# Ewald energy of a neutral cell

The electrostatic energy per cell of a neutral periodic array of point charges, defined below as the limit of a screened sum, splits into a series over the lattice, a series over the reciprocal lattice and a self term. The terms of both series are bounded by Gaussians.

## Premises and conventions

1. **Lattice.** The vectors $\mathbf R$ form a three-dimensional Bravais lattice with cell volume $V$. The reciprocal lattice consists of the vectors $\mathbf G$ for which $e^{i\mathbf G\cdot\mathbf R}=1$ for every $\mathbf R$. Both lattices extend to infinity.

2. **Charges.** Point charges $q_j$, $j=1,\dots,N$, rest at the positions $\mathbf r_j+\mathbf R$. No two of them coincide. They interact by Coulomb's law in vacuum. SI units are used, with $k_e=1/(4\pi\varepsilon_0)$.

3. **Neutrality.** The total charge of a cell is $Q=\sum_j q_j=0$.

The notation is $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $r=|\mathbf r_{ij}+\mathbf R|$. A prime on a sum over $i,j,\mathbf R$ omits the terms that have both $i=j$ and $\mathbf R=0$, so that a charge interacts with its periodic images but not with itself. The structure factor and the dipole moment of the cell are

$$S(\mathbf G)=\sum_j q_j\,e^{i\mathbf G\cdot\mathbf r_j},\qquad \mathbf P=\sum_j q_j\,\mathbf r_j .$$

The number of lattice points within a distance $L$ grows as $L^3$, so the sum of $|q_iq_j|/r$ over these points grows as $L^2$. The bare Coulomb sum is therefore not absolutely convergent, and a prescription is needed to give it a value.

4. **Definition of the energy.** Each pair interaction is screened with an inverse length $\kappa>0$, which makes the sum absolutely convergent. The screening is removed after the summation:

$$E_\kappa=\frac{k_e}{2}{\sum_{i,j,\mathbf R}}'\,q_iq_j\,\frac{e^{-\kappa r}}{r},\qquad E=\lim_{\kappa\to0^+}E_\kappa .\tag{1}$$

The factor $1/2$ shares the energy of each pair equally between its two members, so $E$ is an energy per cell.

## Statement

**Theorem.** Under premises 1–4 the limit $E$ exists. For every inverse length $\alpha>0$ it equals $E_{\rm real}+E_{\rm rec}+E_{\rm self}$, where

$$\begin{aligned}
E_{\rm real}&=\frac{k_e}{2}{\sum_{i,j,\mathbf R}}'\,q_iq_j\,\frac{\operatorname{erfc}(\alpha r)}{r},\\
E_{\rm rec}&=\frac{2\pi k_e}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\alpha^2}}{G^2}\,|S(\mathbf G)|^2,\\
E_{\rm self}&=-\frac{k_e\,\alpha}{\sqrt\pi}\sum_j q_j^2 .
\end{aligned}\tag{2}$$

Here $\operatorname{erfc}x=1-\operatorname{erf}x=(2/\sqrt\pi)\int_x^\infty e^{-y^2}dy$. Both series converge absolutely.

**Corollary.** The Ewald energy $E$ is independent of $\alpha$. It is unchanged by a common translation of all charges, and by the replacement of any $\mathbf r_j$ by $\mathbf r_j+\mathbf R$.

**Proposition (summation by whole cells).** Let the sum be made convergent instead by a spherically symmetric weight attached to whole cells,

$$W_s=\frac{k_e}{2}{\sum_{i,j,\mathbf R}}'\,q_iq_j\,\frac{e^{-sR^2}}{r},\qquad s>0 .\tag{3}$$

Under premises 1–3,

$$W=\lim_{s\to0^+}W_s=E+\frac{2\pi}{3}\,\frac{k_e}{V}\,|\mathbf P|^2 .\tag{4}$$

The two prescriptions thus agree when the cell has no dipole moment, and differ otherwise.

## Proof of the theorem

### Step 1. The interaction as a superposition of Gaussians

For $r>0$ and $\kappa\ge0$,

$$\frac{e^{-\kappa r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2t^2-\kappa^2/4t^2}\,dt .\tag{5}$$

At $\kappa=0$ this is the Gaussian integral. For $\kappa>0$ put $w=rt-\kappa/2t$, so that $r^2t^2+\kappa^2/4t^2=w^2+\kappa r$. The integral in (5) is then $e^{-\kappa r}J$, with $J=\int_0^\infty e^{-w^2}dt$. The substitution $t\to\kappa/(2rt)$ reverses the sign of $w$ and gives a second form, $J=\int_0^\infty e^{-w^2}\,\kappa/(2rt^2)\,dt$. Adding the two forms yields

$$2J=\frac1r\int_0^\infty e^{-w^2}\left(r+\frac{\kappa}{2t^2}\right)dt=\frac1r\int_{-\infty}^{\infty}e^{-w^2}dw=\frac{\sqrt\pi}{r},$$

which proves (5).

### Step 2. The split at $t=\alpha$

Large values of $t$ in (5) supply narrow Gaussians, and small values supply wide ones. Cutting the integral at $t=\alpha$ gives $e^{-\kappa r}/r=f_\kappa(r)+g_\kappa(r)$, with

$$f_\kappa(r)=\frac{2}{\sqrt\pi}\int_\alpha^\infty e^{-r^2t^2-\kappa^2/4t^2}dt,\qquad g_\kappa(r)=\frac{2}{\sqrt\pi}\int_0^\alpha e^{-r^2t^2-\kappa^2/4t^2}dt .\tag{6}$$

As $\kappa$ decreases to zero the integrands increase monotonically, so both functions increase to their values at $\kappa=0$. The substitution $y=rt$ identifies these as

$$f_0(r)=\frac{\operatorname{erfc}(\alpha r)}{r},\qquad g_0(r)=\frac{\operatorname{erf}(\alpha r)}{r},\qquad g_0(0)=\frac{2\alpha}{\sqrt\pi}.\tag{7}$$

The last value follows directly from (6), whose integrand is 1 when $r=\kappa=0$.

Since $g_\kappa$ is finite at $r=0$, the omitted terms with $i=j$ and $\mathbf R=0$ can be added to its sum and subtracted again. This gives

$$E_\kappa=\frac{k_e}{2}{\sum_{i,j,\mathbf R}}'\,q_iq_j\,f_\kappa(r)\;+\;L_\kappa\;-\;\frac{k_e}{2}\,g_\kappa(0)\sum_jq_j^2 ,\tag{8}$$

where $L_\kappa=\tfrac12k_e\sum_{i,j,\mathbf R}q_iq_j\,g_\kappa(r)$ carries no prime. The rearrangement is allowed because $f_\kappa$ and $g_\kappa$ both lie between zero and $e^{-\kappa r}/r$, so that each sum converges absolutely for $\kappa>0$.

### Step 3. The short-range series and the self term

For $x,y\ge0$ one has $(x+y)^2\ge x^2+y^2$, and hence

$$\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(x+y)^2}dy\le e^{-x^2}.$$

It follows that $0\le f_\kappa(r)\le f_0(r)\le e^{-\alpha^2r^2}/r$. By premise 2 the distances in the primed sum have a positive lower bound. The number of terms within a distance $L$ grows as $L^3$, so the Gaussian bound is summable, and it does not depend on $\kappa$. By the dominated convergence theorem the limit $\kappa\to0$ may be taken term by term. The first part of (8) therefore tends to $E_{\rm real}$, and that series converges absolutely.

By (7), the last part of (8) tends to $-(k_e\alpha/\sqrt\pi)\sum_jq_j^2$, which is $E_{\rm self}$. It remains to find the limit of $L_\kappa$.

### Step 4. Fourier series of a lattice of Gaussians

Define

$$\Theta_t(\mathbf x)=\sum_{\mathbf R}e^{-t^2|\mathbf x+\mathbf R|^2}.$$

For a fixed pair $i,j$ the integrand of $g_\kappa$ is positive, so Tonelli's theorem allows the lattice sum and the integral over $t$ to be exchanged:

$$L_\kappa=\frac{k_e}{\sqrt\pi}\int_0^\alpha dt\;e^{-\kappa^2/4t^2}\sum_{i,j}q_iq_j\,\Theta_t(\mathbf r_{ij}).\tag{9}$$

For $t>0$ the function $\Theta_t$ is smooth and has the periodicity of the lattice, so it equals its Fourier series. Because $e^{i\mathbf G\cdot\mathbf R}=1$, the integrals over one cell of the translated Gaussians join into an integral of one Gaussian over all space. The Fourier coefficient is

$$\frac1V\int_{\rm cell}\Theta_t(\mathbf x)\,e^{-i\mathbf G\cdot\mathbf x}\,d^3x=\frac1V\int e^{-t^2x^2-i\mathbf G\cdot\mathbf x}\,d^3x=\frac{\pi^{3/2}}{Vt^3}\,e^{-G^2/4t^2}.$$

The last integral is a product of three Cartesian factors, each of the form $(\sqrt\pi/t)\,e^{-G_x^2/4t^2}$. Thus

$$\Theta_t(\mathbf x)=\frac{\pi^{3/2}}{Vt^3}\sum_{\mathbf G}e^{-G^2/4t^2}\,e^{i\mathbf G\cdot\mathbf x}.\tag{10}$$

The charges are real, so $\sum_{i,j}q_iq_j\,e^{i\mathbf G\cdot\mathbf r_{ij}}=S(\mathbf G)S(\mathbf G)^*$. The pair sum in (9) becomes

$$\sum_{i,j}q_iq_j\,\Theta_t(\mathbf r_{ij})=\frac{\pi^{3/2}}{Vt^3}\sum_{\mathbf G}e^{-G^2/4t^2}\,|S(\mathbf G)|^2 .\tag{11}$$

### Step 5. The integral over $t$

Every term of (11) is non-negative, so the series may be integrated term by term in (9). With $K^2=G^2+\kappa^2$ and the variable $v=1/(4t^2)$, for which $dv=-dt/(2t^3)$,

$$\int_0^\alpha\frac{e^{-K^2/4t^2}}{t^3}\,dt=2\int_{1/4\alpha^2}^\infty e^{-K^2v}\,dv=\frac{2}{K^2}\,e^{-K^2/4\alpha^2}.\tag{12}$$

The prefactors of (9), (11) and (12) multiply to $(k_e/\sqrt\pi)(\pi^{3/2}/V)\cdot2=2\pi k_e/V$. Hence

$$L_\kappa=\frac{2\pi k_e}{V}\sum_{\mathbf G}\frac{e^{-(G^2+\kappa^2)/4\alpha^2}}{G^2+\kappa^2}\,|S(\mathbf G)|^2 .\tag{13}$$

### Step 6. Neutrality and the limit

Since $S(0)=Q$, the term $\mathbf G=0$ of (13) is

$$\frac{2\pi k_e}{V}\,\frac{Q^2}{\kappa^2}\,e^{-\kappa^2/4\alpha^2}.$$

For a charged cell it would diverge as $\kappa\to0$. By premise 3 it is zero for every $\kappa>0$, and so it drops out before the limit is taken.

In the remaining terms $G\ge G_1$, where $G_1>0$ is the length of the shortest non-zero reciprocal vector, and $|S(\mathbf G)|\le\sum_j|q_j|$. Each term is thus bounded by a constant times $e^{-G^2/4\alpha^2}$, which is summable and independent of $\kappa$. Dominated convergence gives $L_\kappa\to E_{\rm rec}$, with absolute convergence of that series. Together with Step 3 this proves (2). ∎

## Proof of the corollary

The definition (1) does not contain $\alpha$, so neither does its limit. The cancellation can also be traced in (2). The Gaussian bounds permit differentiation term by term, and

$$\frac{d}{d\alpha}\left(E_{\rm real}+E_{\rm self}\right)=-\frac{k_e}{\sqrt\pi}\sum_{i,j}q_iq_j\,\Theta_\alpha(\mathbf r_{ij}),\qquad
\frac{dE_{\rm rec}}{d\alpha}=\frac{\pi k_e}{V\alpha^3}\sum_{\mathbf G\ne0}e^{-G^2/4\alpha^2}|S(\mathbf G)|^2 .$$

In the first expression the self term supplies the terms that the prime omits. By (11) at $t=\alpha$, with $S(0)=0$, the two derivatives add to zero.

A common translation leaves every $\mathbf r_{ij}$ unchanged and multiplies $S(\mathbf G)$ by a phase, which does not affect $|S(\mathbf G)|^2$. Moving one charge by a lattice vector relabels the terms of $E_{\rm real}$ and leaves $S(\mathbf G)$ unchanged. The self term contains no positions. ∎

## Proof of the proposition

Write $1/r=f_0(r)+g_0(r)$ in (3). The weight $e^{-sR^2}$ is at most 1 and tends to 1, so the part with $f_0$ tends to $E_{\rm real}$ by the bound of Step 3. Removing the prime from the part with $g_0$ produces $E_{\rm self}$ as before, since the weight is 1 at $\mathbf R=0$. What remains is

$$\frac{k_e}{\sqrt\pi}\sum_{i,j}q_iq_j\int_0^\alpha dt\sum_{\mathbf R}e^{-sR^2-t^2|\mathbf r_{ij}+\mathbf R|^2}.$$

With $b^2=s+t^2$, completing the square gives

$$sR^2+t^2|\mathbf r_{ij}+\mathbf R|^2=b^2\left|\mathbf R+\frac{t^2}{b^2}\,\mathbf r_{ij}\right|^2+\xi_{ij},\qquad \xi_{ij}=\frac{s\,t^2\,|\mathbf r_{ij}|^2}{b^2}.$$

The lattice sum is therefore $e^{-\xi_{ij}}\,\Theta_b(t^2\mathbf r_{ij}/b^2)$, and (10) applies with $b$ in place of $t$.

For $s\le\alpha^2$ one has $b^2\le2\alpha^2$. Each term with $\mathbf G\ne0$ is then bounded by a constant times $b^{-3}e^{-G_1^2/8b^2}\,e^{-G^2/16\alpha^2}$. The product of the first two factors is a bounded function of $b$, and the third factor is summable. These terms may thus be evaluated at $s=0$, where $b=t$ and $\xi_{ij}=0$, and by (12) they give $E_{\rm rec}$.

The term $\mathbf G=0$ is

$$D_s=\frac{\pi k_e}{V}\sum_{i,j}q_iq_j\int_0^\alpha\frac{e^{-\xi_{ij}}}{b^3}\,dt .\tag{14}$$

Write $e^{-\xi}=1-\xi+\rho$, where $0\le\rho\le\xi^2/2$ for $\xi\ge0$ by Taylor's theorem. The constant term is multiplied by $Q^2$ and vanishes. The linear term and the bound on the remainder contain the integrals

$$\int_0^\alpha\frac{s\,t^2}{b^5}\,dt=\frac{\alpha^3}{3(s+\alpha^2)^{3/2}},\qquad
\int_0^\alpha\frac{s^2t^4}{b^7}\,dt=\frac{s\,\alpha^5}{5(s+\alpha^2)^{5/2}},$$

which are verified by differentiating with respect to $\alpha$. As $s\to0$ the first tends to $1/3$ and the second to zero. Finally,

$$\sum_{i,j}q_iq_j\,|\mathbf r_{ij}|^2=2Q\sum_jq_j|\mathbf r_j|^2-2|\mathbf P|^2=-2|\mathbf P|^2 .$$

Hence $D_s\to(\pi k_e/V)(-1/3)(-2|\mathbf P|^2)=(2\pi/3)(k_e/V)|\mathbf P|^2$, which proves (4). ∎

## Numerical illustration: ideal wurtzite ZnO

### The model

Zinc and oxygen are represented by point charges $+q$ and $-q$, with $q=Ze$, where $e$ is the elementary charge and $Z$ = 2 is an assumed formal charge number. The geometry is assumed ideal, with axial ratio $c/a=\sqrt{8/3}$ and an assumed internal parameter $u$ = 0.375, that is, $3/8$. The length scale is the compiled room-temperature lattice constant of ZnO, $a$ = 3.25 Å (listed in arXiv:1206.3780). The results below belong to this point-charge model.

The lattice vectors are

$$\mathbf a_1=a\,(1,0,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf a_3=c\,(0,0,1),$$

so that $V=\tfrac{\sqrt3}{2}a^2c=\sqrt2\,a^3$. In fractional coordinates, zinc lies at $(0,0,0)$ and $(\tfrac13,-\tfrac13,\tfrac12)$, and oxygen at $(0,0,u)$ and $(\tfrac13,-\tfrac13,\tfrac12+u)$.

The bond along the axis has squared length $u^2c^2=3a^2/8$. The three oblique bonds have squared length $a^2/3+(\tfrac12-u)^2c^2=3a^2/8$. All four thus share the length $d=a\sqrt{3/8}$, which is 1.990 Å. The cell holds two formula units, and the Madelung constant $M$, referred to $d$, is defined by

$$\frac E2=-M\,\frac{k_eq^2}{d}.\tag{15}$$

The three parts of (2) give corresponding parts of $M=M_{\rm real}+M_{\rm rec}+M_{\rm self}$.

### The three parts

For a fractional displacement $(x,y,z)$ let $T(x,y,z)$ be the sum of $\operatorname{erfc}(\alpha r)/r$ over the integers $n_1,n_2,n_3$, leaving out any term with $r=0$, where

$$\frac{r^2}{a^2}=(x+n_1)^2-(x+n_1)(y+n_2)+(y+n_2)^2+\tfrac83\,(z+n_3)^2 .$$

The function $T$ has period 1 in each argument. It is unchanged when $z$ changes sign and when all three arguments change sign. The 16 ordered pairs $i,j$ therefore fall into four classes of four, two classes with opposite charges and two with like charges, and

$$M_{\rm real}=d\left[T(0,0,u)+T\left(\tfrac13,-\tfrac13,u-\tfrac12\right)-T(0,0,0)-T\left(\tfrac13,-\tfrac13,\tfrac12\right)\right].$$

Label the reciprocal vectors by the integers $m_\nu=\mathbf G\cdot\mathbf a_\nu/2\pi$. Inverting the metric of the direct lattice gives

$$G^2=\frac{4\pi^2}{a^2}\left[\tfrac43\left(m_1^2+m_1m_2+m_2^2\right)+\tfrac38\,m_3^2\right].$$

With $\theta=\pi\left[(m_1-m_2)/3+m_3/2\right]$ the structure factor is a product,

$$S=q\left(1-e^{2\pi im_3u}\right)\left(1+e^{2i\theta}\right),\qquad |S|^2=16\,q^2\sin^2(\pi m_3u)\cos^2\theta .$$

Terms with $m_3=0$ vanish, and $\mathbf G$ and $-\mathbf G$ contribute equally. Using also $\sum_jq_j^2=4q^2$,

$$M_{\rm rec}=-\frac{32\pi d}{V}\sum_{m_3\ge1}\;\sum_{m_1,m_2}\sin^2(\pi m_3u)\cos^2\theta\;\frac{e^{-G^2/4\alpha^2}}{G^2},\qquad M_{\rm self}=\frac{2\alpha d}{\sqrt\pi}.$$

### Results

The sums are evaluated over $|n_1|,|n_2|\le2$ and $|n_3|\le1$ in real space, and over $|m_1|,|m_2|\le3$ and $1\le m_3\le6$ in reciprocal space, for three values of $\alpha a$.

| $\alpha a$ | $M_{\rm real}$ | $M_{\rm rec}$ | $M_{\rm self}$ | $M$ |
|---|---|---|---|---|
| 2 | 0.305312 | -0.045967 | 1.381977 | 1.641322 |
| 2.5 | 0.118885 | -0.205034 | 1.727471 | 1.641322 |
| 3 | 0.037349 | -0.468992 | 2.072965 | 1.641322 |

From the first row to the last, the real-space part shrinks and the reciprocal part grows in magnitude. The three totals agree to a relative difference below $10^{-7}$, in accord with the corollary. The Madelung constant of ideal wurtzite is $M$ = 1.6413. With $k_eq^2/d$ = 28.94 eV, equation (15) gives an Ewald energy of −47.5 eV per formula unit.

The split at $t=\alpha$ in Step 2 moves energy between the three parts without changing their sum, as a plot of $M_{\rm real}$, $M_{\rm rec}$, $M_{\rm self}$ and $M$ against $\alpha a$ shows for ideal wurtzite, with $u$ = 0.375 and the same summation limits as in the table. As $\alpha a$ increases, $M_{\rm real}$ falls towards zero, $M_{\rm self}$ rises linearly, and $M_{\rm rec}$, which is negligible at small $\alpha a$, becomes increasingly negative. The sum stays level at $M$ = 1.64 across the whole range.

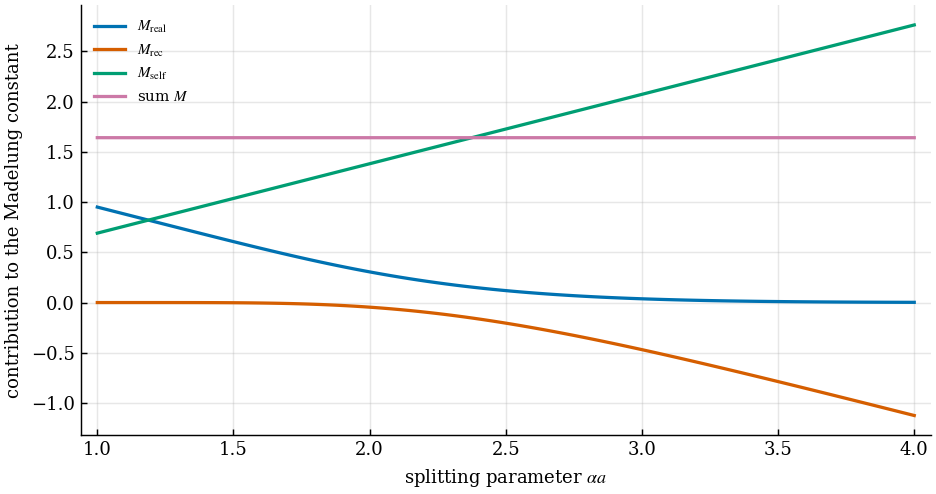

The chosen cell has the dipole moment $\mathbf P=-2qd\,\hat{\mathbf z}$. Since $d^3/V=3\sqrt3/32$, equation (4) gives

$$\frac{W-E}{2}=\frac{\pi\sqrt3}{8}\,\frac{k_eq^2}{d},$$

which is 19.7 eV per formula unit. Moving one oxygen ion of the cell by $-\mathbf a_3$ describes the same infinite crystal but changes the moment to $\mathbf P=\tfrac23qd\,\hat{\mathbf z}$. The dipole term then falls by a factor of 9, to 2.19 eV per formula unit, while the Ewald energy remains −47.5 eV per formula unit.